\section{Two-wavelength thickness range and its noise limit}

\subsection{Premises and conventions}

A transparent, homogeneous film of thickness $d$ is read at normal incidence at two vacuum wavelengths $\lambda_1$ and $\lambda_2$, at which its refractive indices are $n_1$ and $n_2$. Both readings refer to the same thickness. Light reflected at the lower face of the film travels the extra distance $2d$ inside it, with wave number $2\pi n_i/\lambda_i$. The interference phase is therefore
\begin{equation}
\varphi_i=\frac{4\pi n_i d}{\lambda_i}=\frac{2\pi d}{P_i},\qquad P_i=\frac{\lambda_i}{2n_i},\qquad i=1,2 .
\label{eq:phase}
\end{equation}
The length $P_i$ is the fringe period, the thickness change that advances the phase by $2\pi$. Phase shifts at the interfaces are taken as known and already subtracted.

The phase is taken as known modulo $2\pi$, including its sign. During polishing a two-beam signal $A+B\cos\varphi_i$ with known $A$ and $B>0$ supplies this information: its value gives $\cos\varphi_i$, and its time derivative $-B\dot\varphi_i\sin\varphi_i$ gives the sign of $\sin\varphi_i$, because $\dot\varphi_i<0$ while the film becomes thinner.

The wavelengths are labelled so that $n_1/\lambda_1>n_2/\lambda_2$, which means $P_1<P_2$. The readings $\psi_i$ lie in $[0,2\pi)$ and satisfy
\begin{equation}
2\pi m_i+\psi_i=\frac{2\pi d}{P_i}+\varepsilon_i ,
\label{eq:reading}
\end{equation}
where the integer $m_i$ is the fringe order that belongs to the reading. The errors $\varepsilon_1$ and $\varepsilon_2$ are independent, with mean zero and equal standard deviation $s$ in radians. They are taken as Gaussian where probabilities are stated.

\subsection{Range of unique thickness}

Define the length $S$ by
\begin{equation}
\frac1S=\frac1{P_1}-\frac1{P_2},\qquad
S=\frac{P_1P_2}{P_2-P_1}=\frac{1}{2\left|n_1/\lambda_1-n_2/\lambda_2\right|} .
\label{eq:S}
\end{equation}
Suppose that two thicknesses $d$ and $d'$ give the same pair of error-free phases modulo $2\pi$. By Eq.~(\ref{eq:phase}) there are integers $a$ and $b$ with
\begin{equation}
d-d'=aP_1=bP_2 .
\label{eq:ab}
\end{equation}
Dividing by $P_1$ and by $P_2$ and subtracting gives
\begin{equation}
\frac{d-d'}{S}=a-b .
\label{eq:integer}
\end{equation}
The right side is an integer. If $|d-d'|<S$, it must be zero, so $a=b$. Equation~(\ref{eq:ab}) then reads $a(P_1-P_2)=0$, and since $P_1\neq P_2$ this requires $a=0$ and $d=d'$. Hence the two phases fix the thickness uniquely within any half-open interval of length $S$.

The phase difference $\varphi_1-\varphi_2=2\pi d/S$ has the same property by itself: it advances by $2\pi$ when $d$ grows by $S$. An estimate built on this difference therefore needs prior knowledge of the thickness to within an interval of length $S$, and needs no more than that when the phases are free of error.

\subsection{Coarse thickness and its error}

Let $c$ be the centre of the interval in which the thickness is known to lie. Let $W(x)$ denote the value in $[-\pi,\pi)$ that differs from $x$ by a multiple of $2\pi$. The coarse estimate is
\begin{equation}
d_{\mathrm c}=c+\frac{S}{2\pi}\,W\!\left(\psi_1-\psi_2-\frac{2\pi c}{S}\right).
\label{eq:coarse}
\end{equation}
Subtracting the two cases of Eq.~(\ref{eq:reading}) shows that the argument of $W$ equals
\begin{equation}
\frac{2\pi(d-c)}{S}+\varepsilon_1-\varepsilon_2
\label{eq:argument}
\end{equation}
up to a multiple of $2\pi$. If the quantity (\ref{eq:argument}) lies in $[-\pi,\pi)$, then $W$ returns it unchanged, and
\begin{equation}
d_{\mathrm c}-d=\frac{S}{2\pi}(\varepsilon_1-\varepsilon_2).
\label{eq:coarseerror}
\end{equation}
The variances of independent errors add, so $\varepsilon_1-\varepsilon_2$ has variance $2s^2$. The standard deviation of the coarse error (\ref{eq:coarseerror}) is
\begin{equation}
\sigma_{\mathrm c}=\frac{\sqrt2\,S\,s}{2\pi}.
\label{eq:sigmac}
\end{equation}

The condition on (\ref{eq:argument}) is met if $|d-c|$ plus the magnitude of the error in Eq.~(\ref{eq:coarseerror}) is less than $S/2$. With a margin of $k$ standard deviations, the thickness should therefore satisfy
\begin{equation}
|d-c|\le \frac S2-k\sigma_{\mathrm c}.
\label{eq:guard}
\end{equation}
Noise thus shortens the usable interval from $S$ to $S-2k\sigma_{\mathrm c}$.

\subsection{Identification of the fringe order}

Equation~(\ref{eq:reading}) gives $m_i=d/P_i+(\varepsilon_i-\psi_i)/(2\pi)$. Replacing the unknown $d$ by $d_{\mathrm c}$ and dropping the unknown error gives the computable number
\begin{equation}
q_i=\frac{d_{\mathrm c}}{P_i}-\frac{\psi_i}{2\pi},
\label{eq:q}
\end{equation}
and the order is estimated as the integer nearest to $q_i$. Its deviation from the true order follows from Eqs.~(\ref{eq:reading}) and (\ref{eq:coarseerror}):
\begin{equation}
q_i-m_i=\frac{1}{2\pi}\left[\frac{S}{P_i}(\varepsilon_1-\varepsilon_2)-\varepsilon_i\right].
\label{eq:deviation}
\end{equation}
Equation~(\ref{eq:S}) implies $S/P_1-S/P_2=1$. For $i=1$ the factor of $\varepsilon_1$ is $S/P_1-1=S/P_2$. For $i=2$ the factor of $\varepsilon_2$ is $-(S/P_2+1)=-S/P_1$. Both cases reduce to the same expression,
\begin{equation}
u=q_1-m_1=q_2-m_2=\frac{1}{2\pi}\left(\frac{S}{P_2}\,\varepsilon_1-\frac{S}{P_1}\,\varepsilon_2\right).
\label{eq:u}
\end{equation}
The two orders are therefore found correctly together or missed together, and neither wavelength is the better choice for this step. Rounding succeeds if $|u|<1/2$.

Multiplication by $P_2$ turns this condition into one on thickness. The coarse estimate and the fine value $P_2(m_2+\psi_2/2\pi)$ must differ by less than
\begin{equation}
\frac{P_2}{2}=\frac{\lambda_2}{4n_2}.
\label{eq:halfperiod}
\end{equation}
The error $\varepsilon_2$ enters both quantities, so their errors are correlated, and Eq.~(\ref{eq:u}) accounts for this.

\subsection{Noise limit}

Since $\varepsilon_1$ and $\varepsilon_2$ are independent, Eq.~(\ref{eq:u}) gives the standard deviation
\begin{equation}
\sigma_u=\frac{S\,s}{2\pi}\sqrt{\frac1{P_1^2}+\frac1{P_2^2}}
=\frac{s}{2\pi}\,\frac{\sqrt{P_1^2+P_2^2}}{P_2-P_1},
\label{eq:sigmau}
\end{equation}
where the second form uses $S=P_1P_2/(P_2-P_1)$. In units of thickness, the difference between the coarse and the fine value has the standard deviation
\begin{equation}
P_2\sigma_u=\sigma_{\mathrm c}\sqrt{\frac{1+(P_2/P_1)^2}{2}} .
\label{eq:discrepancy}
\end{equation}
This exceeds $\sigma_{\mathrm c}$ because $P_2>P_1$. The quantity to be compared with $\lambda_2/(4n_2)$ is thus $P_2\sigma_u$, multiplied by the chosen margin $k$. The requirement $k\sigma_u\le 1/2$ gives the noise limit
\begin{equation}
s\le s_{\max}=\frac{\pi}{k}\,\frac{P_2-P_1}{\sqrt{P_1^2+P_2^2}} .
\label{eq:limit}
\end{equation}

For Gaussian errors $u$ is Gaussian as well, and the probability that $|u|$ reaches $1/2$ is
\begin{equation}
p_u=\mathrm{erfc}\!\left(\frac{1}{2\sqrt2\,\sigma_u}\right).
\label{eq:pu}
\end{equation}
Under condition (\ref{eq:limit}) this is at most $\mathrm{erfc}(k/\sqrt2)$. Under condition (\ref{eq:guard}) the probability that the coarse phase leaves its interval is also at most $\mathrm{erfc}(k/\sqrt2)$. The probability that at least one of the two events occurs does not exceed the sum of their probabilities, so the orders are misidentified with a probability of at most $2\,\mathrm{erfc}(k/\sqrt2)$.

The cost of a longer range appears when $P_2$ is held fixed. With $\rho=S/P_2$ and $S/P_1=1+\rho$, Eq.~(\ref{eq:limit}) becomes
\begin{equation}
s_{\max}=\frac{\pi}{k\sqrt{\rho^2+(1+\rho)^2}} .
\label{eq:tradeoff}
\end{equation}
The denominator increases with $\rho$. A longer range therefore demands a smaller phase error.

\subsection{Fine thickness}

With the correct orders, each wavelength gives a fine estimate
\begin{equation}
d_i=P_i\left(m_i+\frac{\psi_i}{2\pi}\right)=d+\frac{P_i\varepsilon_i}{2\pi}.
\label{eq:fine}
\end{equation}
The weighted mean $wd_1+(1-w)d_2$ has variance $(s/2\pi)^2[w^2P_1^2+(1-w)^2P_2^2]$. Setting the derivative with respect to $w$ to zero gives $wP_1^2=(1-w)P_2^2$, and the second derivative is positive, so this is the minimum. The weight is $w=P_2^2/(P_1^2+P_2^2)$, and
\begin{equation}
\hat d=\frac{P_2^2d_1+P_1^2d_2}{P_1^2+P_2^2},\qquad
\sigma_{\hat d}=\frac{s}{2\pi}\,\frac{P_1P_2}{\sqrt{P_1^2+P_2^2}} .
\label{eq:best}
\end{equation}

\subsection{Illustration: a one-micrometre oxide}

A model oxide film of nominal thickness $c=$ 1000~nm is read at $\lambda_1=$ 633~nm and $\lambda_2=$ 780~nm. The refractive indices are assumed to be $n_1=$ 1.46 and $n_2=$ 1.45, and the phase error is assumed to be $s=$ 0.1~rad. The margin is set to $k=$ 4.

The fringe periods are $P_1=$ 216.8~nm and $P_2=$ 269.0~nm. Equation~(\ref{eq:S}) gives the range $S=$ 1117~nm, and Eq.~(\ref{eq:sigmac}) gives the coarse error $\sigma_{\mathrm c}=$ 25.1~nm. By Eq.~(\ref{eq:guard}) the actual thickness may depart from nominal by up to 458~nm.

The difference between coarse and fine values has the standard deviation $P_2\sigma_u=$ 28.3~nm, against a half period of $\lambda_2/(4n_2)=$ 134~nm. The noise limit (\ref{eq:limit}) is $s_{\max}=$ 0.119~rad, and the assumed phase error meets it. Equation~(\ref{eq:pu}) gives $p_u=$ 2.08 per million, and the bound $2\,\mathrm{erfc}(k/\sqrt2)$ on the total probability of misidentification is 127 per million.

The plot below shows the noise limit (\ref{eq:tradeoff}) against the range $S$, with $P_2$ held at 269.0~nm and $k=$ 4. The limit falls as the range grows and reaches the assumed phase error of 0.1~rad at $S=$ 1353~nm, so the wavelength pair of the model film leaves only a modest reserve for a longer range.

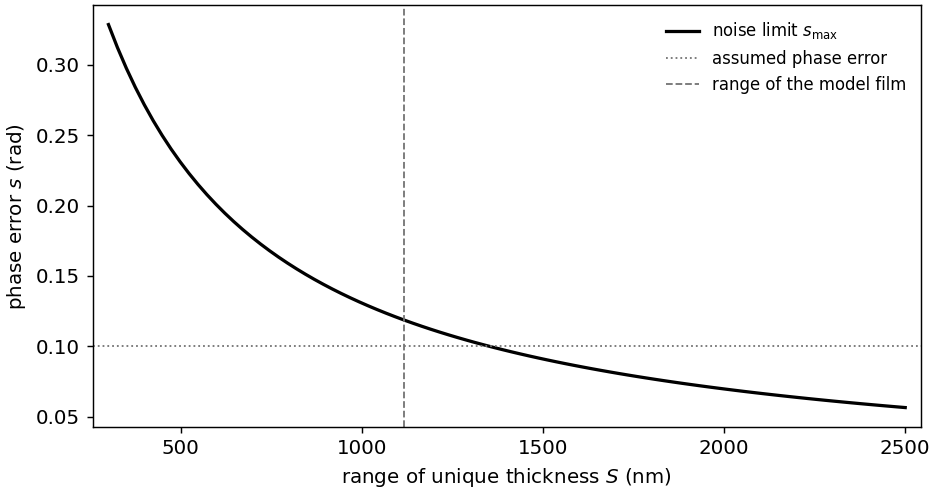

Let the readings be $\psi_1=$ 3.87~rad and $\psi_2=$ 4.50~rad. Equation~(\ref{eq:coarse}) yields $d_{\mathrm c}=$ 1005.3~nm. Equation~(\ref{eq:q}) then gives $q_1=$ 4.021 and $q_2=$ 3.021, whose nearest integers are the orders $m_1=$ 4 and $m_2=$ 3. The fine estimates are $d_1=$ 1000.6~nm and $d_2=$ 999.5~nm. Their weighted mean (\ref{eq:best}) is the thickness of the model film, $\hat d=$ 1000.2~nm, with a standard deviation of 2.7~nm.